# Does the shadow formula for a tilted halo implant survive a gate that ions can pass through?

**Question**

I am planning a boron halo implant between two long parallel gates. They are 80 nm high and 30 nm long from source side to drain side, with vertical walls and a bare space of 25 nm between them. The tilt is $\theta=$ 30° from the wafer normal. The beam's projection on the surface makes an angle $\phi=$ 45° with the normal to the gate edges.

The shadow of one gate, measured along the edge normal, is

$$L=h\tan\theta\,|\cos\phi| ,$$

which gives 32.7 nm. That is more than my space, so no boron should reach the floor. But the formula treats the gate as opaque, and boron can pass through a thin corner of it. Where does opacity enter, and how much does the shadow change without it?

**Answer**

Opacity enters when you pick the ray that marks the end of the shadow. Without it, the shadow shortens by the mean ion range times $\sin\theta\,|\cos\phi|$. For the model ranges assumed below, that is 10.6 nm out of your 32.7 nm, and some boron does reach the floor.

### Where opacity enters

Let $x$ run along the edge normal, $y$ along the edge and $z$ upwards, with the floor at $z=0$. The masking gate occupies $x<0$, and its wall is at $x=0$. Choose the direction of $x$ so that $\cos\phi\ge 0$. The parallel beam then travels along

$$\mathbf u=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ -\cos\theta).$$

An undeflected ion that crosses the plane of the gate tops at $x_{\rm top}$ needs a path $h/\cos\theta$ to descend to the floor. It lands at

$$x=x_{\rm top}+h\tan\theta\cos\phi=x_{\rm top}+L .$$

So far this is pure geometry. The next step is the assumption: every ion with $x_{\rm top}<0$ hits the gate and is removed. The first ion to survive then grazes the top edge, and the floor is dark for $0<x<L$. A space of width $w$ receives ions on its floor only if $w>L$.

### The correction

Now let the ions enter the gate. I keep their tracks straight and give each ion a range $R$, the path length it can travel in gate material. The space itself is empty and costs no range.

Take an ion that enters the gate top a distance $\delta$ behind the edge, so $x_{\rm top}=-\delta$. It leaves through the wall after a path $s$ in the gate, where

$$s\,\sin\theta\cos\phi=\delta .$$

With $a=\sin\theta\,|\cos\phi|$ and $a>0$, this is $s=\delta/a$. The ion gets out if $R>\delta/a$, and it then lands at $x=L-\delta$, inside the former shadow.

If all ions had the same range, the shadow would end at $L-aR$. Real stopping is statistical, so let $P(R>s)$ be the fraction of ions with range above $s$. With a fluence $\Phi$ per area perpendicular to the beam, the open floor receives $\Phi\cos\theta$ per unit area. The number of ions reaching the former shadow, per unit length of edge, is

$$\Phi\cos\theta\int_0^\infty P(R>\delta/a)\,d\delta
=\Phi\cos\theta\;a\int_0^\infty P(R>s)\,ds
=\Phi\cos\theta\;a\,\langle R\rangle .$$

The last step holds for any distribution of a non-negative range with a finite mean. The extra ions therefore equal those on a fully open strip of width $a\langle R\rangle$. The sharp shadow that passes the same number of ions has length

$$\boxed{L'=L-\langle R\rangle\sin\theta\,|\cos\phi|=(h-\langle R\rangle\cos\theta)\tan\theta\,|\cos\phi|}$$

In effect, the gate loses a height equal to the mean vertical depth of the ions. The relative correction is $\langle R\rangle\cos\theta/h$, which doesn't depend on rotation.

Two conditions were used, both set by the longest range $R_{\max}$:

- Ions leave through the wall above the floor: $R_{\max}\cos\theta<h$.
- They enter through the gate top, not the far wall: $aR_{\max}$ is less than the gate length.

Within these conditions the correction is linear in $\langle R\rangle$, with no higher terms.

### Size for your gates

No range was given, so I use a model ion with an assumed mean range of 30 nm. Its ranges follow an assumed parabolic density that falls to zero at $\Delta=$ 20 nm on either side of the mean. The longest range is thus 50 nm, and both conditions hold for your gates.

At your tilt, the shadow lengths are:

| Rotation (°) | Opaque gate, $L$ (nm) | Penetrable gate, $L'$ (nm) |
|---:|---:|---:|
| 0 | 46.2 | 31.2 |
| 45 | 32.7 | 22.1 |
| 60 | 23.1 | 15.6 |

The reduction is 32.5 % in every row. At your rotation it moves the equivalent shadow edge from outside the space to inside it.

### What reaches the floor of your space

$L'$ counts all the ions in the former shadow. Your space is narrower than $L$, so the facing gate takes the place of part of that strip. Landing at $x<w$ requires $\delta>L-w$, which means a path in the gate of at least

$$s_1=\frac{L-w}{a},$$

here 21.7 nm. The width of open floor that would receive the same number of ions is

$$b=a\int_{s_1}^{\infty}P(R>s)\,ds .$$

For the parabolic density, set $v=(s_1-\langle R\rangle)/\Delta$. For $-1\le v\le 1$ the integral gives

$$b=\frac{a\Delta}{16}\,(1-v)^3(3+v).$$

This yields $b=$ 3.25 nm. Averaged over your 25 nm space, the floor gets 13.0 % of the open-floor dose, where the opaque formula gives zero.

The integral for $b$ adds up the local dose $P(R>(L-x)/a)$ from the masking gate's wall to $x=w$, and the figure shows this dose across the floor for gates 80 nm high, a tilt of 30°, a rotation of 45° and the model ranges of 30 ± 20 nm. The penetrable gate turns the sharp step at $L$ into a gradual rise that starts at 15.0 nm, so its foot lies inside your space. To the right of $x=w$, the curves show what the floor would receive if the facing gate were absent.

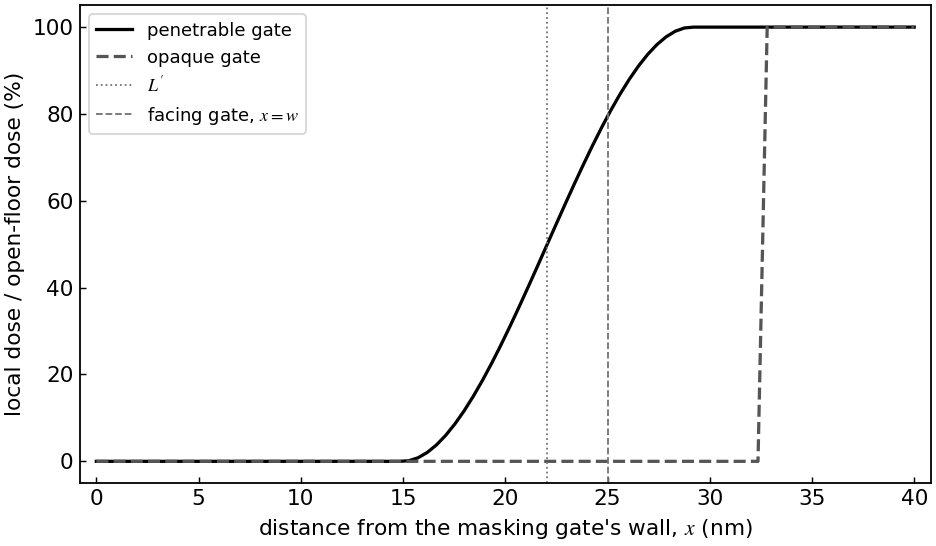

The simple difference $w-L'$ is 2.95 nm, a little less than $b$. The reason is that ions with $R<s_1$ contribute zero to $b$, whereas the difference counts them as negative.

The test for whether *any* ions reach the floor also changes. It depends on the longest range, not the mean:

$$w>(h-R_{\max}\cos\theta)\tan\theta\,|\cos\phi| .$$

In this model the threshold is 15.0 nm, instead of 32.7 nm for an opaque gate.

### Don't read the extra dose as a full halo

The ions that cross the corner have already spent part of their range. Suppose the floor stops them just as the gate does, and take a single range $R$ for simplicity. An ion landing at $x=L-\delta$ then stops at a depth

$$d=\left(R-\frac{\delta}{a}\right)\cos\theta .$$

The depth falls linearly from $R\cos\theta$ at the old shadow edge to zero at the new one. If the space contains the whole strip, the mean depth there is half that of the open floor. In your narrower space the part nearest the old edge, where the ions go deepest, is cut off, so the mean depth is smaller still.

For your layout, then, use $L$ to find where the full-depth implant begins, $L'$ to count ions when $w\ge L$, and $b$ when the space is narrower than $L$.